# Reading Friction from Turning Points

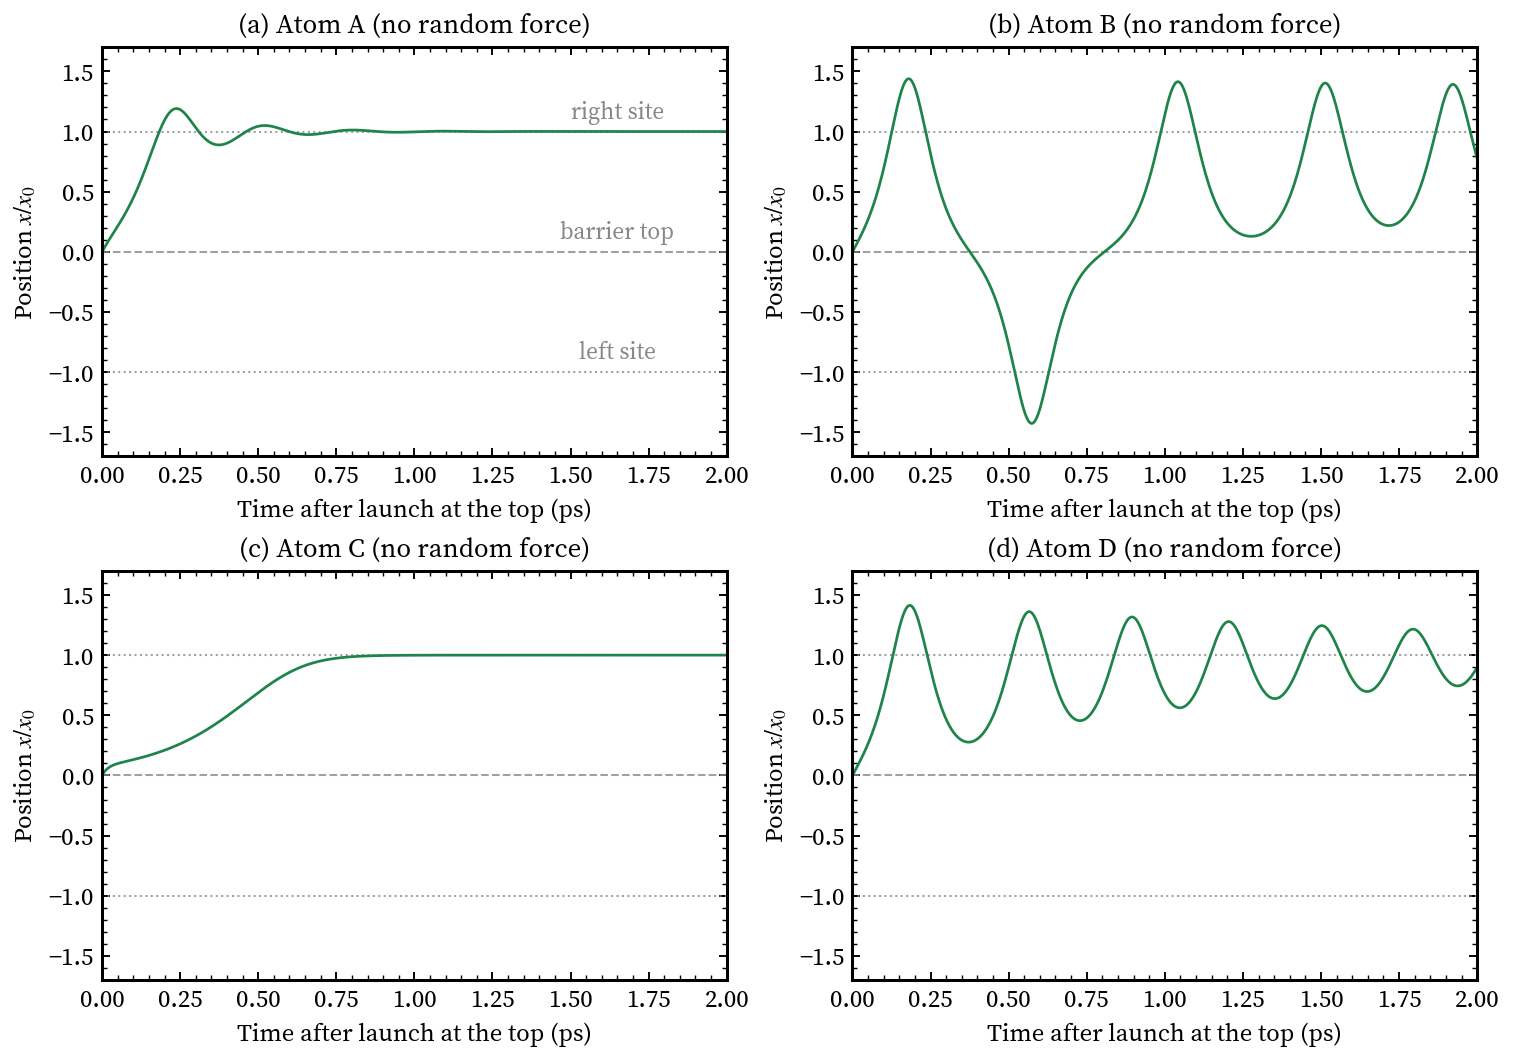

An atom beside a vacancy in a crystal can sit in either of two sites, with an energy barrier between them. The curves are computed for a one-coordinate model of this hop, with roughly copper-like mass and barrier. All four atoms start at the barrier top, moving right at the same speed. They differ only in the friction constant $\gamma$, which represents the drag of the surrounding lattice and was chosen freely for each atom. The lattice's random kicks are switched off, so an atom's energy can only fall. Can we recover $\gamma$ from the curves?

The key is that **a turning point is an energy reading**. Where a curve is momentarily flat at a maximum or minimum, the velocity is zero and all the energy is potential. With $q=x/x_0$ and barrier height $E_b$, the potential is

$$\frac{V}{E_b}=(1-q^2)^2 ,$$

so the height of a turning point on the page tells us the energy left.

**Atom D.** The launch energy is $1.18\,E_b$: the barrier plus a little kinetic energy. In panel (d), read the height of the first minimum and put it into the formula. You should get about $0.85\,E_b$. One excursion to the outer wall and back has therefore cost $0.33\,E_b$.

To turn this loss into a friction constant, note that the drag force is $\gamma m v$, where $m$ is the mass and $v$ the speed. Its work is $\gamma m\int v\,dx$ along the path. For weak friction and an energy close to $E_b$, a trip from the top to the wall and back costs

$$\Delta E\approx\frac{16}{3}\,\frac{\gamma}{\omega_b}\,E_b ,$$

where $\omega_b=16.1\ \text{ps}^{-1}$ measures how sharply the barrier top is curved. Hence

$$\gamma\approx\frac{3}{16}\times0.33\times16.1\ \text{ps}^{-1}\approx1.0\ \text{ps}^{-1}.$$

Atom D starts a little faster than the formula assumes, but turns before it reaches the top again. These two errors partly cancel.

**Atom B.** This atom loses so little per excursion that it returns over the barrier. Follow panel (b) until the curve first turns round without reaching the dashed line, at $q\approx0.13$. The energy there is $0.97\,E_b$, so $0.21\,E_b$ has gone since launch. Count the excursions to an outer wall before this turn and divide: each cost about $0.07\,E_b$, which gives $\gamma\approx0.2\ \text{ps}^{-1}$. From here on, atom B is confined to the right-hand well, although it is still swinging widely. With no random kicks, nothing can lift it over the top again.

**Atom A.** Here a single excursion takes most of the energy, and the weak-friction formula no longer applies. But the atom soon makes small swings about the right site. In such swings the energy is, on average, half kinetic, and it decays approximately as $e^{-\gamma t}$. The first two maxima in panel (a), at $q\approx1.19$ and $1.05$, correspond to $0.173\,E_b$ and $0.0105\,E_b$. They are about $0.28$ ps apart, so

$$\gamma\approx\frac{\ln(0.173/0.0105)}{0.28\ \text{ps}}\approx10\ \text{ps}^{-1}.$$

**Atom C.** Panel (c) has no turning point to read. The drag is so strong that the atom creeps into the site without a visible overshoot, so we read the creep instead. Near the top, the barrier pushes the atom outwards with acceleration $\omega_b^2x$, and drag opposes the motion. Once the launch velocity has died away, $x$ grows as $e^{\lambda t}$, and the equation of motion requires $\lambda^2+\gamma\lambda=\omega_b^2$. Between $0.10$ and $0.20$ ps the curve rises from $q\approx0.13$ to $0.21$, so $\lambda\approx\ln(0.21/0.13)/(0.10\ \text{ps})\approx4.8\ \text{ps}^{-1}$, and

$$\gamma=\frac{\omega_b^2}{\lambda}-\lambda\approx50\ \text{ps}^{-1}.$$